Geometric barrier and vortex dome: the assumption of no pinning

A thin strip fills |x| < W, |z| < d/2 and is infinite along y. It is cooled in zero field, and a field Ha along z is then raised (SI units). If the strip is pin-free, vortices enter at Hp ≈ Hc1√(d/W), where Hc1 is the lower critical field. Above Hp they collect in a current-free dome |x| < b, with profile and width

Bz = μ0Ha√[(b² − x²)/(W² − x²)],   b² = W²[1 − (Hp/Ha)²].   (1)

At "thin strip". The premises are λ < d ≪ W, with λ the penetration depth, and vortices smoothed into a continuous density. The strip is treated as a sheet with current J(x) per unit width along y, and Hz = 0 wherever it holds no vortices. With ζ = x + iz, the Biot–Savart law reads

G(ζ) = Hz + iHx = Ha + (1/2π) ∫ J(u) du/(u − ζ),   (2)

integrated across the strip. G is analytic for z > 0 and equals Hz + iJ/2 on the upper face. A vortex feels the force Φ0J along x, with Φ0 = πħ/e. The screening current is odd in x and negative for x > 0, so it pushes vortices inward.

At "current-free". The assumption of no pinning enters here: a vortex at rest requires J = 0. Hence Im G = 0 for |x| < b, while Re G = 0 for b < |x| < W. The solution that is bounded at b and has inverse square roots at the edges is

G = Ha q,   q = √[(ζ² − b²)/(ζ² − W²)],

with q → 1 at infinity. Inside the dome this is the profile in (1).

At "enter". For W − x ≪ W − b the current is J ≈ −2Hs√[W/(2(W − x))], with Hs = Ha√(1 − b²/W²). As a model of the edge, let an entering vortex grow from zero length to d over a distance d/2. Its line energy Φ0Hc1 then gives an outward force 2Φ0Hc1, which is overcome when |J| at W − x = d/2 reaches 2Hc1. This means Hs = Hc1√(d/W) = Hp. Entry widens the dome until Hs is back at this threshold, which gives b in (1). The step needs W − b ≫ d, and the prefactor of Hp belongs to this edge model.

At "pin-free". Now let pinning hold a vortex against forces up to Φ0Jc, where Jc = jc d and the critical current density jc is uniform and independent of field. Two conditions change. The edge threshold becomes 2Hc1 + Jc, so that

Hp = (Hc1 + Jc/2)√(d/W).   (3)

Inside, vortices moving inward stop at J = −Jc sgn x. From here on Hp means (3), and

h = Ha/Hp,   ε = Jc/(πHp).

The relative shift of Hp is Jc/(2Hc1) ≈ (π/2)ε√(d/W), so it carries a factor √(d/W) besides ε.

At "dome". A jump of J at x = 0 would, by (2), drive Hz to −∞ there, although no antivortices have entered. A vortex-free core |x| < a therefore remains, and the vortices fill a < |x| < b.

The variable s = ζ² maps the quadrant x, z > 0 onto a half plane. On its real axis, Im G = −Jc/2 for a² < s < b², Re G = 0 for 0 < s < a² and b² < s < W², and Im G = 0 elsewhere (by symmetry for s < 0). The function

R(s) = √[s(s − a²)(s − b²)/(s − W²)],   R ≈ s at infinity,

is imaginary where Re G vanishes and real on the rest of the axis. Thus Im(G/R) is known on the whole axis, and Cauchy's formula gives

G = (Jc/2π) R(s) ∫ dt/[R(t)(s − t)].   (4)

All integrals over t run from a² to b².

Put a = W tanh α, b = W tanh θ and P = t(t − a²)(b² − t)(W² − t). The edge condition, G ≈ HpW/√(s − W²), becomes Hp = (Jc/2π)√[(W² − a²)(W² − b²)] ∫ dt/√P, or

K(m) = (sinh θ)/ε,   m = 1 − sinh²α/sinh²θ,   (5)

where K is the complete elliptic integral of the first kind with parameter m. Since 1/R(t) = (W² − t)/√P, the condition G → Ha at infinity becomes

h = cosh α cosh θ − (ε/2) ∫ t dt/√P.   (6)

For a = b these give h = 1 and sinh θ = πε/2: the first vortices stop short of the centre. For sinh θ ≫ ε, the limit K ≈ ln(4 sinh θ/sinh α) gives

sinh α ≈ 4 sinh θ exp[−(sinh θ)/ε].   (7)

At fixed h > 1 the core vanishes faster than any power of ε, so it drops out of an expansion in ε.

At "width". With a = 0 the integral in (6) equals 2θ, leaving

h = cosh θ − εθ.   (8)

At ε = 0 this reproduces (1). To first order θ exceeds arcosh h by ε arcosh(h)/√(h² − 1), and so

b²/W² = 1 − 1/h² + 2ε arcosh(h)/h³.   (9)

This is the first correction, for √(h² − 1) ≫ ε and W − b ≫ d on a rising field. At equal h, pinning widens the dome. The added term is largest at h = 1.19, where it equals 0.721ε. In a comparison at equal Ha, the shift (3) contributes a further −Jc/(Hc1h²).

At "profile". In (4) write 1/(s − t) = [1 + t/(s − t)]/s. The first part gives HaR/s, and in the second a can be set to zero. With β = tanh θ, the substitution v = √[(b² − t)/(W² − t)] and (8) yield

G = Hp[q cosh θ − ε artanh(β/q)].   (10)

Inside the dome q < β, and the real part gives, for a ≪ |x| < b,

Bz = μ0Hp[q cosh θ − ε artanh(q/β)].   (11)

Differentiation with (8) gives ∂Bz/∂Ha = μ0/q > 0, so flux accumulates throughout this range. The profile peaks where β² − q² = εβ/cosh θ, that is at x = ±xm with

xm² = W² ε sinh θ/(1 + ε sinh θ).   (12)

The single maximum of (1) thus splits into two.

At "Above Hp". The magnetic moment per unit length is M = ∫ xJ dx. By (2), G ≈ Ha − M/(2πζ²) far away, and expanding (10) gives

M = −πW²Hp(1/cosh θ + ε tanh θ).   (13)

To first order this is the pin-free value −πW²Hp/h multiplied by 1 + ε[√(h² − 1) − arcosh(h)/h]. For h ≫ 1 the relative correction approaches εh, so the pin-free moment requires the stronger condition εh ≪ 1.

At "strip", with numbers. Let a model with assumed parameters stand for an amorphous MoGe strip thicker than λ: λ = 500 nm, coherence length ξ = 5 nm, d = 2 μm, W = 500 μm and jc = 2 × 10⁷ A/m². All the values below are the model's.

The London form Hc1 = Φ0 ln(λ/ξ)/(4πμ0λ²), for λ ≫ ξ, gives μ0Hc1 = 3.03 mT. Then μ0Hp = 0.193 mT, which pinning has raised by 0.83 %, and ε = 0.083. The first vortices stop at |x| = 64 μm. At h = 1.2, (7) gives a = 0.15 μm against b = 303 μm, and a shrinks further in the later rows, so the table uses a = 0. In the last row W − b is still 7.3 times d.

h | b/W from (1) | b/W from (9) | b/W from (8) | xm/W from (12) | rise of |M| from (13)
1.2 | 0.553 | 0.604 | 0.607 | 0.24 | 1.4 %
2 | 0.866 | 0.882 | 0.881 | 0.37 | 9.2 %
4 | 0.968 | 0.971 | 0.971 | 0.50 | 28 %

The comparisons are at equal h. At h = 2 the correction in (9) adds 0.027 to b²/W², of which the shift of Hp takes back 0.0041 at equal Ha. There (11) gives 0.316 mT at the maxima and 0.276 mT at x = 10 μm, against 0.335 mT at the centre of the dome (1). From the first row to the last, the widening of the dome falls from 9.8 % to 0.27 %, while the correction to the moment grows from 1.4 % to 28 %.

The splitting of the maximum, found in (12), shows when the pinned profile (11) for ε = 0.083 is plotted against the pin-free dome (1), both at h = 2 and μ0Hp = 0.193 mT, over the half x > 0 and outside the tiny core. Pinning lowers the field near the centre and moves the maximum out to xm = 183 μm, with its mirror image at −xm. The edge of the dome moves much less, from 433 μm to 441 μm.

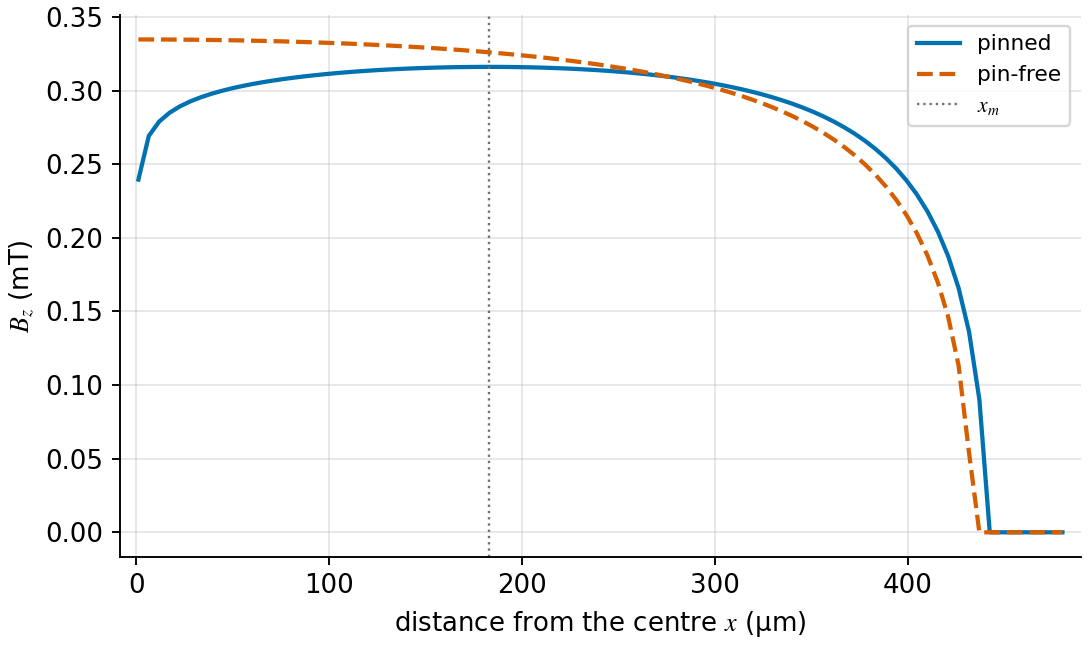

